Dear colleague,

The first calculation in this letter is **wrong**, and its equations carry a W so that you will not copy them. It asks how many holes stay trapped in an oxide grown on SiC while electrons and holes cross it together, and it fails because the hole-to-electron flux ratio is left out of the hole capture term. After it come the symptom, the faulty line, the mended derivation and the size of the error in the voltage shift that you would read.

## Premises and conventions

The oxide has thickness $t_{ox}$ and permittivity $\varepsilon_{ox}$. The coordinate $x$ runs from a metal gate at $x=0$ to the SiC at $x=t_{ox}$. I take five premises.

1. A sheet at $x=x_t$ holds $N$ identical, independent traps per unit area. A trap is either empty and neutral, or holds one hole and carries the elementary charge $+q$. The number of filled traps per unit area is $p$.
2. Electrons and holes arrive at the sheet with particle fluxes $\Phi_e$ and $\Phi_h$, both counted positive whatever their direction. I write $\Phi_e=J/q$, where $J$ is the magnitude of the electron current density. The ratio $y=\Phi_h/\Phi_e$ is constant during a stress.
3. An empty trap presents the capture cross-section $\sigma_h$ to holes. A filled trap presents the recombination cross-section $\sigma_r$ to electrons, and recombination returns it to the empty state. The target areas of different traps do not overlap, which requires $N\sigma_h<1$ and $N\sigma_r<1$.
4. Nothing else changes the charge: no traps are created, no holes leave by emission or tunnelling, and empty traps capture no electrons.
5. The cross-sections are independent of $J$, $y$ and $p$, and the trapped charge does not alter the arriving fluxes.

The progress of a stress is measured by the electron fluence, the number of electrons that have arrived per unit area:

$$F(t)=\int_0^t \Phi_e(t')\,dt'. \tag{1}$$

Your observable is the flat-band shift $\Delta V$, the change of gate voltage that restores the field at the SiC surface to its value with empty traps, all other charges being unchanged. The field between the sheet and the SiC is then as before. By Gauss's law, the $x$-component of the field between the gate and the sheet changes by $-qp/\varepsilon_{ox}$. Integrating from the gate to the sheet gives

$$\Delta V=-\frac{q\,p\,x_t}{\varepsilon_{ox}}, \tag{2}$$

so trapped holes shift the flat-band voltage in the negative direction.

For numbers I use a model of SiO₂ on SiC with the following assumed parameters. Every numerical result below belongs to this model and is no measured property of either material.

| Assumed parameter | Value |
|---|---|
| Oxide thickness $t_{ox}$ | 50 nm |
| Distance of the sheet from the gate $x_t$ | 48 nm |
| Relative permittivity $\varepsilon_{ox}/\varepsilon_0$ | 3.9 |
| Trap density $N$ | 2 × 10¹² cm⁻² |
| Hole capture cross-section $\sigma_h$ | 10⁻¹⁴ cm² |
| Recombination cross-section $\sigma_r$ | 5 × 10⁻¹⁶ cm² |
| Flux ratio $y$ | 0.001 |

The sheet thus lies 2.0 nm from the SiC. The products $N\sigma_h$ and $N\sigma_r$ are 0.020 and 0.0010, as premise 3 allows. The stress is a constant electron current density of 10⁻⁶ A/cm², which is a flux of 6.24 × 10¹² cm⁻² s⁻¹.

## The wrong attempt

The faulty argument runs as follows. A rate per unit area is a cross-section times a flux times a density of targets. The current through the oxide supplies the flux, $\Phi_e=J/q$. There are $N-p$ targets for capture and $p$ targets for recombination, so

$$\frac{dp}{dt}=\sigma_h\Phi_e\,(N-p)-\sigma_r\Phi_e\,p. \qquad\text{(wrong)} \tag{W1}$$

Dividing by $\Phi_e$ turns time into fluence and leaves $dp/dF=\sigma_hN-(\sigma_h+\sigma_r)p$. For traps that start empty, the solution is

$$p^{W}(F)=p_W\left(1-e^{-F/F_W}\right), \qquad\text{(wrong)} \tag{W2}$$

with the plateau and the fluence constant

$$p_W=\frac{N\sigma_h}{\sigma_h+\sigma_r},\qquad F_W=\frac{1}{\sigma_h+\sigma_r}. \qquad\text{(wrong)} \tag{W3}$$

For the model oxide this predicts that a fraction 0.952 of the traps fills, which is 1.90 × 10¹² holes per cm². By (2), the flat-band voltage would shift by −4.24 V. The fluence constant would be 9.52 × 10¹³ cm⁻², reached after 15.3 s of stress. All of these predictions are wrong.

The answer nevertheless passes several checks. Its dimensions are right, and its plateau lies between 0 and $N$. The plateau tends to $N$ when recombination is switched off and to zero when capture is switched off. Neither $p_W$ nor $F_W$ contains the current, so curves taken at different currents would fall on one another when plotted against fluence. At any fixed $y>0$ the mended answer will have each of these properties too, so none of them can tell the two apart in stresses that share the same flux ratio.

## The symptom: more holes trapped than supplied

Equation (W3) does not contain $y$. Set $y=0$, so that electrons arrive and holes do not. By premises 3 and 4 no process can then fill a trap, and an oxide that starts neutral has to stay neutral. Yet (W2) charges it to the same −4.24 V as before. The calculation has made positive trapped charge out of a stream of electrons.

The same defect can be put as an inequality at finite $y$. Up to the fluence $F$, the number of holes that have reached the sheet per unit area is $yF$. Every trapped hole is one of these, so traps that start empty must obey

$$p(F)\le yF. \tag{3}$$

Dividing (W2) by this supply, and using $p_W/F_W=N\sigma_h$, gives

$$\frac{p^{W}(F)}{yF}=\frac{N\sigma_h}{y}\,\frac{1-e^{-u}}{u},\qquad u=\frac{F}{F_W}. \tag{W4}$$

The factor $(1-e^{-u})/u$ is the mean of $e^{-v}$ over $0\le v\le u$, so it falls steadily from 1 towards 0 as $u$ grows. The wrong solution therefore breaks (3) at the start of the stress whenever $y<N\sigma_h$.

The model oxide meets that condition. At the start, (W4) traps 20 holes for each hole that arrives. At $F=F_W$ it has stored 1.20 × 10¹² holes per cm² out of a supply of 9.52 × 10¹⁰ per cm². The right side of (W4) does not fall to 1 until the fluence is 1.90 × 10¹⁵ cm⁻², after 305 s. A comparison of charge with supply made later than this would miss the fault, so apply (3) to the initial slope.

## The faulty line

The integration from (W1) to (W3) is correct. The fault is the first term on the right of (W1), where a cross-section for holes has been multiplied by the flux of electrons. The cross-section $\sigma_h$ is defined per arriving hole, and the term has to read

$$\sigma_h\Phi_h\,(N-p)=y\,\sigma_h\Phi_e\,(N-p).$$

The recombination term was right, because electrons are what empties a filled trap. Since $y$ is a pure number, dropping it leaves the dimensions intact. Equation (W1) is the correct equation for a different stress, with $y=1$, in which one hole arrives for each electron.

## The mended derivation

Count the events in unit area during a short time $dt$. The number of holes that arrive is $y\Phi_e\,dt$, and empty traps cover the fraction $\sigma_h(N-p)$ of the area. The product of the two is the number of captures. The number of electrons that arrive is $\Phi_e\,dt$, and filled traps cover the fraction $\sigma_r p$ for them. That product is the number of recombinations. The difference is the change in $p$:

$$\frac{dp}{dt}=y\sigma_h\Phi_e\,(N-p)-\sigma_r\Phi_e\,p. \tag{4}$$

Both terms are proportional to $\Phi_e$. By (1), $dF=\Phi_e\,dt$ even if the current varies in time, so

$$\frac{dp}{dF}=y\sigma_hN-k\,p,\qquad k=y\sigma_h+\sigma_r. \tag{5}$$

The current has dropped out, while the ratio $y$ remains. By premises 2 and 5, $k$ is constant, and multiplication by $e^{kF}$ gives

$$\frac{d}{dF}\left(p\,e^{kF}\right)=y\sigma_hN\,e^{kF}.$$

Integrate from $F=0$, where the trapped density is $p_0$, to obtain $p\,e^{kF}-p_0=(y\sigma_hN/k)(e^{kF}-1)$. Solved for $p$, this is

$$p(F)=p_\infty+(p_0-p_\infty)\,e^{-F/F_c}, \tag{6}$$

with

$$\boxed{\;p_\infty=\frac{N\,y\sigma_h}{y\sigma_h+\sigma_r},\qquad F_c=\frac{1}{y\sigma_h+\sigma_r}\;} \tag{7}$$

Under premises 1 to 5, the trapped density tends to $p_\infty$ from any starting value, rising if it starts below and falling if it starts above. At fixed $y$, both the plateau and the electron-fluence constant are independent of the current. For a constant current the approach is exponential in time as well, with the time constant

$$\tau=\frac{F_c}{\Phi_e}=\frac{q}{J\,(y\sigma_h+\sigma_r)}. \tag{8}$$

If you raise the current density in the model from 10⁻⁶ to 10⁻⁵ A/cm² at the same $y$, then $\tau$ falls from 314 s to 31.4 s and the plateau stays where it was.

The plateau also follows from the life of a single trap. At constant current an empty trap fills at the rate $y\sigma_h\Phi_e$, so its mean wait is $t_0=1/(y\sigma_h\Phi_e)$. A filled trap empties after a mean wait $t_1=1/(\sigma_r\Phi_e)$. Over many cycles it is filled for the fraction of time

$$\frac{t_1}{t_0+t_1}=\frac{y\sigma_h}{y\sigma_h+\sigma_r},$$

which is $p_\infty/N$. In the model a trap waits on average 1.60 × 10⁴ s for a hole and keeps it for 320 s. The steady state is thus a balance of continuing capture and recombination. Half the traps are filled at $y=\sigma_r/\sigma_h$, which is 0.050 here.

Both forms of the symptom are now gone. For $y=0$, equation (6) becomes $p=p_0e^{-\sigma_rF}$: a neutral oxide stays neutral, and a charged one is discharged by the electrons. For $p_0=0$ and any $y$, the inequality $1-e^{-u}\le u$ gives

$$p(F)\le\frac{p_\infty}{F_c}\,F=N\sigma_h\,yF\le yF,$$

where the last step uses premise 3. The initial number of holes trapped per arriving hole is $N\sigma_h$, or 0.020 in the model, which is the fraction of the sheet covered by empty traps.

## The size of the error

Let $R_p$ be the factor by which the wrong plateau exceeds the right one, and $R_F$ the factor by which the right fluence constant exceeds the wrong one. From (W3) and (7),

$$R_p=\frac{p_W}{p_\infty}=\frac{y\sigma_h+\sigma_r}{y\,(\sigma_h+\sigma_r)},\qquad R_F=\frac{F_c}{F_W}=\frac{\sigma_h+\sigma_r}{y\sigma_h+\sigma_r}. \tag{9}$$

Their product contains neither cross-section:

$$R_p\,R_F=\frac{1}{y}. \tag{10}$$

This product is the error in the initial slope, because that slope is the plateau divided by the fluence constant. Subtracting 1 from each ratio gives

$$R_p-1=\frac{(1-y)\,\sigma_r}{y\,(\sigma_h+\sigma_r)},\qquad R_F-1=\frac{(1-y)\,\sigma_h}{y\sigma_h+\sigma_r}.$$

For $0<y<1$ both differences are positive. The wrong calculation then predicts too much charge and too early a saturation, and by (10) each factor lies between 1 and $1/y$. The cross-sections decide how the total is shared. As $\sigma_r/\sigma_h\to0$ at fixed $y$, the plateau comes out right and the whole factor $1/y$ falls on the fluence constant. As $\sigma_r/\sigma_h\to\infty$, the fluence constant comes out right and the whole factor falls on the plateau. Agreement in one of the two quantities therefore does not vindicate (W1).

For the model oxide on SiC the comparison is as follows.

| Quantity | Wrong | Mended |
|---|---|---|
| Filled fraction at the plateau | 0.952 | 0.0196 |
| Steady hole density (cm⁻²) | 1.90 × 10¹² | 3.92 × 10¹⁰ |
| Steady flat-band shift (V) | −4.24 | −0.0873 |
| Electron-fluence constant (cm⁻²) | 9.52 × 10¹³ | 1.96 × 10¹⁵ |
| Time constant (s) | 15.3 | 314 |

The steady charge and the voltage shift are overstated by a factor of 48.6, and the fluence needed to approach them is understated by a factor of 20.6.

You cannot repair the plateau by multiplying $p_W$ by $y$ afterwards. That restores $y$ in the numerator of (7) and leaves it out of the denominator. By (10), $yp_W=p_\infty/R_F$, so the patched shift, −4.24 mV, is too small in magnitude by the factor 20.6.

During the transient, the ratio of the wrong density to the right one starts at $1/y$ and tends to $R_p$. Starting from empty traps at 10⁻⁶ A/cm², equations (W2) and (6) give these values.

| Time (s) | Holes supplied (cm⁻²) | Wrong $p$ (cm⁻²) | Mended $p$ (cm⁻²) | Wrong/mended |
|---|---|---|---|---|
| 10 | 6.24 × 10¹⁰ | 9.16 × 10¹¹ | 1.23 × 10⁹ | 745 |
| 100 | 6.24 × 10¹¹ | 1.90 × 10¹² | 1.07 × 10¹⁰ | 178 |
| 1000 | 6.24 × 10¹² | 1.90 × 10¹² | 3.76 × 10¹⁰ | 50.7 |

In the first two rows the wrong density exceeds the supply. In the last row it respects the bound (3), although it is still too large by the factor shown.

For how long does the wrong calculation trap more holes than have arrived? The plot compares the wrong and mended densities with the supply $yF$, for traps that start empty, at $y$ = 0.001 and $J$ = 10⁻⁶ A/cm². The wrong curve lies above the supply until 305 s and levels off a factor of 48.6 too high, while the mended curve stays below the supply throughout and approaches its plateau of 3.92 × 10¹⁰ cm⁻² later.

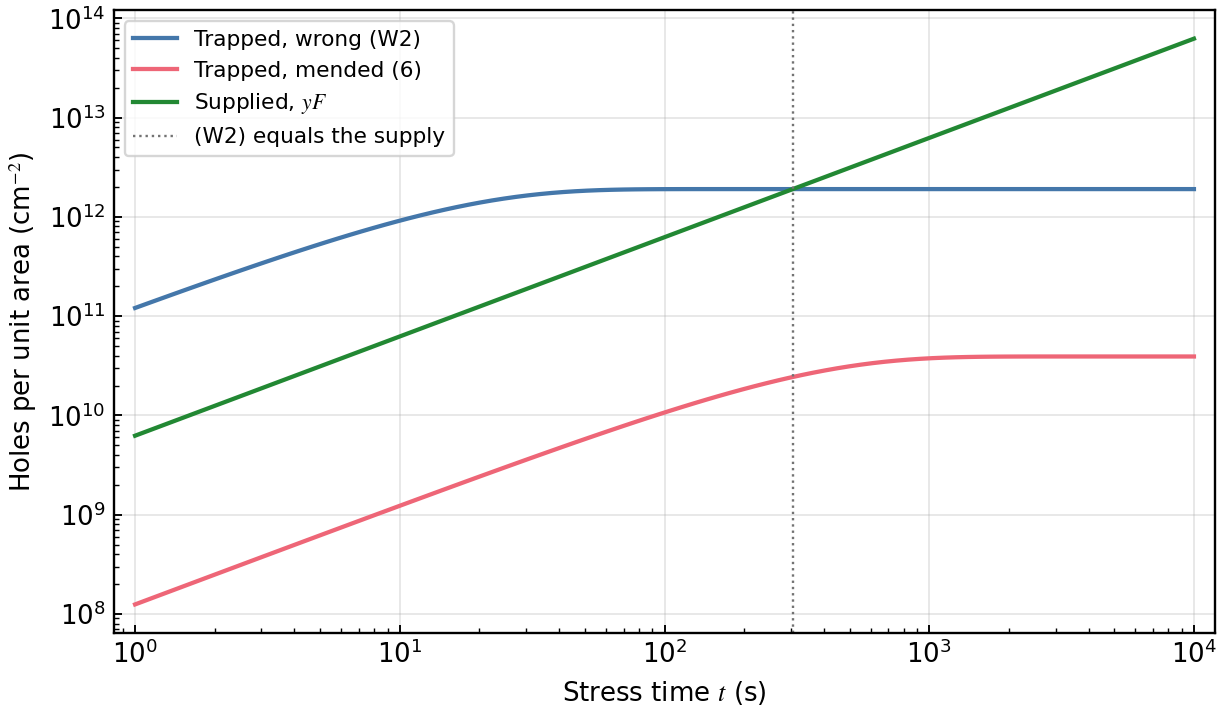

Changing the flux ratio, with the other parameters held, moves the mended result and leaves the wrong one fixed.

| $y$ | $p_\infty/N$ | Steady shift (V) | $F_c$ (cm⁻²) | $R_p$ | $R_F$ |
|---|---|---|---|---|---|
| 0.0001 | 0.00200 | −0.00889 | 2.00 × 10¹⁵ | 477 | 21.0 |
| 0.001 | 0.0196 | −0.0873 | 1.96 × 10¹⁵ | 48.6 | 20.6 |
| 0.01 | 0.167 | −0.742 | 1.67 × 10¹⁵ | 5.71 | 17.5 |
| 0.1 | 0.667 | −2.97 | 6.67 × 10¹⁴ | 1.43 | 7 |
| 1 | 0.952 | −4.24 | 9.52 × 10¹³ | 1 | 1 |

As $y\to0$, the fluence constant tends to $1/\sigma_r$, so $R_F$ levels off at $1+\sigma_h/\sigma_r$, which is 21 here. The true plateau becomes proportional to $y$ in that limit, and $R_p$ grows without bound.

## What this means for your fits

A single charging curve cannot expose the error if you leave the cross-sections free. Replacing $\sigma_h$ by $y\sigma_h$ turns (W2) into (6) with $p_0=0$, so the wrong formula fits the right curve at every fluence. With $N$ known, inverting (W3) for the observed plateau and fluence constant returns

$$\sigma_h^{\rm fit}=\frac{p_\infty}{NF_c}=y\sigma_h,\qquad \sigma_r^{\rm fit}=\frac{1-p_\infty/N}{F_c}=\sigma_r. \tag{11}$$

The recombination cross-section is right, and the hole cross-section is off by the factor $y$. In the model you would report 1.00 × 10⁻¹⁷ cm² from a stress with a flux ratio of 0.001, and 1.00 × 10⁻¹⁶ cm² from one with a ratio of 0.01, for traps whose cross-section is 10⁻¹⁴ cm² in both. A fitted hole cross-section proportional to $y$ is the form that the symptom takes in your data.

To separate the parameters, vary the flux ratio, which you must know independently of the charging curve. By (7), $1/F_c=y\sigma_h+\sigma_r$ is a straight line in $y$ with slope $\sigma_h$ and intercept $\sigma_r$. Two stresses with different ratios $y_1$ and $y_2$, and fluence constants $F_1$ and $F_2$, therefore give

$$\sigma_h=\frac{1/F_2-1/F_1}{y_2-y_1},\qquad \sigma_r=\frac{y_2/F_1-y_1/F_2}{y_2-y_1}. \tag{12}$$

These need neither $N$ nor the position of the sheet. With $x_t$ and $\varepsilon_{ox}$ known, each steady shift then gives $p_\infty$ through (2), and the trap density follows as $N=p_\infty/(y\sigma_hF_c)$. If premises 1 to 5 hold for your oxide, the two stresses must return the same $N$.